# Band-gap narrowing and the doping slope of contact resistivity

Dear colleague,

If heavy doping lowers the barrier of your metal contact to phosphorus-doped n-Si by an amount proportional to $n^{1/3}$, with $n$ the doping, two things follow in the model below. The specific contact resistivity $\rho_c$ falls, and its logarithmic slope against doping becomes less steep than it would be with the unlowered barrier. The result is

$$
\frac{d\ln\rho_c}{d\ln n}=-\frac{1}{E_{00}}\left(\frac{\phi_0}{2}-\frac{a\,n^{1/3}}{6}\right).
$$

Below I derive it twice, first from a tunnelling integral and then from the wave equation, and set out what each route assumes.

## The model and its conventions

Let $n$ be the density of ionised donors, uniform up to the metal. The barrier $\phi$ is an energy, measured from the metal Fermi level up to the conduction-band edge at the interface. Narrowing lowers the conduction-band edge rigidly, by the same amount at the interface and in the bulk:

$$
\phi(n)=\phi_0-D(n),\qquad D(n)=a\,n^{1/3},\qquad 0\le D<\phi_0 .
$$

Here $\phi_0$ and $a$ do not depend on $n$, and $D$ is the part of the gap narrowing that appears in the conduction-band edge.

I place the Fermi level at the bulk conduction-band edge. The band bending then equals $\phi$, and the electrons that tunnel at the Fermi level do so at the energy of the bulk edge. This energy is the zero of the energy scale.

Let $x$ run from the metal into the silicon, with the depletion layer at $0<x<W$. With $q>0$ the elementary charge and $\varepsilon$ the static permittivity, the potential energy $V$ of an electron obeys

$$
V''(x)=\frac{q^2n}{\varepsilon},\qquad V(W)=V'(W)=0 .
$$

Two integrations, and the condition $V(0)=\phi$, give

$$
V(x)=\frac{q^2n}{2\varepsilon}(W-x)^2,\qquad W^2=\frac{2\varepsilon\phi}{q^2n}.
$$

The contact resistivity is taken as inversely proportional to the tunnelling probability. With $u$ the tunnelling exponent,

$$
\rho_c=\rho_0\,e^{u},
$$

where $\rho_0$ is independent of $n$ and of $a$. In $\ln\rho_c$ and $\ln n$ each quantity is divided by a fixed unit, which drops out of the derivative.

## First derivation: the tunnelling integral

In the semiclassical (WKB) approximation, an electron of tunnelling mass $m$ at zero energy crosses the barrier with probability $e^{-u}$, where

$$
u=\frac{2}{\hbar}\int_0^W\sqrt{2mV(x)}\,dx .
$$

The square root of the parabola is linear in $W-x$, so

$$
u=\frac{2q}{\hbar}\sqrt{\frac{mn}{\varepsilon}}\int_0^W(W-x)\,dx
=\frac{q}{\hbar}\sqrt{\frac{mn}{\varepsilon}}\,W^2 .
$$

Inserting $W^2$ gives

$$
u=\frac{2\phi}{\hbar q}\sqrt{\frac{m\varepsilon}{n}}=\frac{\phi}{E_{00}},\qquad
E_{00}=\frac{\hbar q}{2}\sqrt{\frac{n}{m\varepsilon}} .
$$

Now write $E_{00}=\gamma\,n^{1/2}$, with $\gamma=\hbar q/(2\sqrt{m\varepsilon})$ independent of $n$. The exponent splits into two powers of the doping:

$$
u=\frac{\phi_0}{\gamma}\,n^{-1/2}-\frac{a}{\gamma}\,n^{-1/6}.
$$

The operation $d/d\ln n=n\,d/dn$ multiplies each power by its exponent. Therefore

$$
\frac{du}{d\ln n}=-\frac{\phi_0}{2\gamma}\,n^{-1/2}+\frac{a}{6\gamma}\,n^{-1/6}
=-\frac{1}{E_{00}}\left(\frac{\phi_0}{2}-\frac{a\,n^{1/3}}{6}\right).
$$

Since $\rho_0$ is constant, this is the slope of $\ln\rho_c$.

The split also shows why the two effects of narrowing have opposite signs. Narrowing contributes $-D/E_{00}$ to $\ln\rho_c$, which is negative, so $\rho_c$ falls. But $D$ grows as $n^{1/3}$ and $E_{00}$ as $n^{1/2}$, so the magnitude of this contribution shrinks as $n^{-1/6}$. The relief given by narrowing fades with doping, and this adds a positive term to the slope.

## Second derivation: the wave equation

This route solves the Schrödinger equation in the depletion layer and reads the exponent from the decay of the wave. It does not use the tunnelling integral.

Let $y=W-x$ be the distance from the depletion edge towards the metal. At zero energy,

$$
-\frac{\hbar^2}{2m}\frac{d^2\psi}{dy^2}+\frac{q^2n}{2\varepsilon}\,y^2\psi=0 .
$$

Define a length $\ell$ by

$$
\ell^4=\frac{\hbar^2\varepsilon}{mq^2n},\qquad t=\frac{y}{\ell}.
$$

The equation becomes $d^2\psi/dt^2=t^2\psi$. Its solution that decays towards large $t$, normalised to $\psi=1$ at the depletion edge, is

$$
\psi(t)=\frac{\sqrt2}{\Gamma(1/4)}\,\sqrt t\,K_{1/4}\!\left(\frac{t^2}{2}\right),
$$

with $K_{1/4}$ the modified Bessel function of the second kind. For large $z$, $K_{1/4}(z)$ approaches $\sqrt{\pi/(2z)}\,e^{-z}$. Hence, for large $t$,

$$
\psi^2\to\frac{2\pi}{\Gamma(1/4)^2}\,\frac{e^{-t^2}}{t}.
$$

The metal lies at $y=W$. I take the transmitted fraction as proportional to $\psi^2$ there and keep its exponential factor. The exponent is then a ratio of two squared lengths:

$$
u=\frac{W^2}{\ell^2}.
$$

The slope follows from the relative change of each length, without writing $u$ as a sum of powers. From $W^2\propto\phi/n$ and $\ell^2\propto n^{-1/2}$,

$$
\frac{d\ln W^2}{d\ln n}=\frac{d\ln\phi}{d\ln n}-1,\qquad
\frac{d\ln\ell^2}{d\ln n}=-\frac12 .
$$

The barrier law gives $d\phi/d\ln n=-D/3$, and so $d\ln\phi/d\ln n=-D/(3\phi)$. Subtracting the two relative changes,

$$
\frac{d\ln u}{d\ln n}=-\frac12-\frac{D}{3\phi}.
$$

It remains to multiply by $u$. Inserting the two lengths,

$$
u=\frac{2\varepsilon\phi}{q^2n}\cdot\frac{q}{\hbar}\sqrt{\frac{mn}{\varepsilon}}
=\frac{2\phi}{\hbar q}\sqrt{\frac{m\varepsilon}{n}}=\frac{\phi}{E_{00}},
$$

and therefore

$$
\frac{d\ln\rho_c}{d\ln n}=-\frac{1}{E_{00}}\left(\frac{\phi}{2}+\frac D3\right).
$$

With $\phi=\phi_0-D$, the bracket is $\phi_0/2-D/2+D/3=\phi_0/2-D/6$, which is the first result again.

This second form answers a different comparison. At the same $n$, a constant barrier equal to the lowered value $\phi$ would give the slope $-\phi/(2E_{00})$. The narrowing contact is steeper than that, because its barrier is still falling as the doping rises. It is less steep than a contact whose barrier stays at $\phi_0$. Both statements hold together.

## Your doping level

Take $n=$ 3 × 10²⁰ cm$^{-3}$ and the static dielectric constant of Si, 11.7 (compiled value, Ioffe Institute). The other parameters are assumed: $\phi_0=$ 0.6 eV, $m=$ 0.3 free-electron masses, and $a=$ 1.5 × 10⁻⁸ eV cm. The numbers below therefore belong to this model contact.

The narrowing term is $D=$ 0.100 eV, which leaves a barrier of 0.500 eV. The characteristic energy $E_{00}$ is 0.172 eV, and the depletion width is 1.47 nm.

| Quantity at this doping | Without narrowing | With narrowing |
|---|---:|---:|
| Barrier (eV) | 0.6 | 0.500 |
| Exponent $u$ | 3.50 | 2.91 |
| Relative $\rho_c$ | 1 | 0.557 |
| $d\ln\rho_c/d\ln n$ | −1.75 | −1.65 |

A constant barrier equal to the lowered value would give a slope of −1.46.

The slope with narrowing is compared with the slopes for two constant barriers, $\phi_0$ and the lowered value $\phi(n)$ at each doping, in the plot against $n$. The fixed parameters are $\phi_0=$ 0.6 eV, $a=$ 1.5 × 10⁻⁸ eV cm, $m=$ 0.3 free-electron masses and a dielectric constant of 11.7. Over the whole range the curve with narrowing lies between the other two, and all three slopes become less steep as the doping rises.

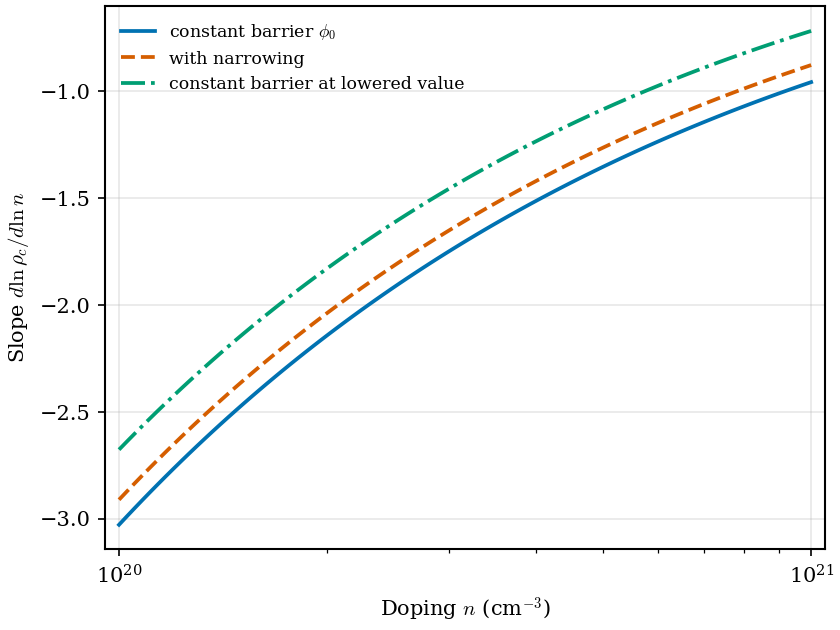

For a finite step in doping, use the difference of exponents,

$$
\ln\frac{\rho_c(n_2)}{\rho_c(n_1)}=u(n_2)-u(n_1).
$$

Raising the doping to 4 × 10²⁰ cm$^{-3}$ multiplies $\rho_c$ by 0.643 with narrowing, and by 0.626 without it.

## Reading a measured slope

Suppose you interpret a local slope with a constant-barrier formula. You would then infer

$$
\phi_{\rm app}=-2E_{00}\frac{d\ln\rho_c}{d\ln n}=\phi_0-\frac D3=\phi+\frac{2D}{3}.
$$

This apparent barrier lies between the actual barrier and $\phi_0$. For the model contact it is 0.567 eV.

Slopes at several dopings separate the two parameters. If $m$ and $\varepsilon$ are known, form

$$
S(n)=-E_{00}(n)\,\frac{d\ln\rho_c}{d\ln n}=\frac{\phi_0}{2}-\frac a6\,n^{1/3}.
$$

Plotted against $n^{1/3}$, $S$ is a straight line in this model. Its intercept is $\phi_0/2$ and its gradient is $-a/6$.

## What each route assumes

**Both routes** use the same contact model:

- The donors are uniform and fully ionised, and the depletion layer holds no mobile charge.
- The potential contains the depletion charge alone, with no image-force term.
- The Fermi level lies at the bulk conduction-band edge, so the degeneracy energy is set to zero.
- The edge shift $a\,n^{1/3}$ is the same throughout the depletion layer, and $\phi_0$, $a$, $m$ and $\varepsilon$ do not change with doping.
- The whole doping dependence of $\rho_c$ is in $e^u$.

**The tunnelling-integral route** further assumes the semiclassical form $e^{-u}$ for the transmission probability. Any factor in front of it must be independent of doping.

**The wave-equation route** solves for the wave inside the barrier without the semiclassical approximation. It assumes instead that the transmitted fraction is proportional to $\psi^2$ at the metal, with a coefficient independent of doping, for a wave of fixed amplitude at the depletion edge. It then keeps the exponential factor of the large-$t$ form.

The wave solution lets us compute what this last step leaves out. Keeping the full $\psi^2$ at the metal replaces $u$ in $\ln\rho_c$ by $-\ln\psi^2$, evaluated at $t^2=u$. The slope becomes

$$
\frac{du}{d\ln n}\;\frac{d(-\ln\psi^2)}{du}.
$$

For the model contact this is −1.89, against −1.65 from the exponential factor. The difference comes from the factor in front of the exponential, so the formula at the head of this letter is the slope of the tunnelling exponent.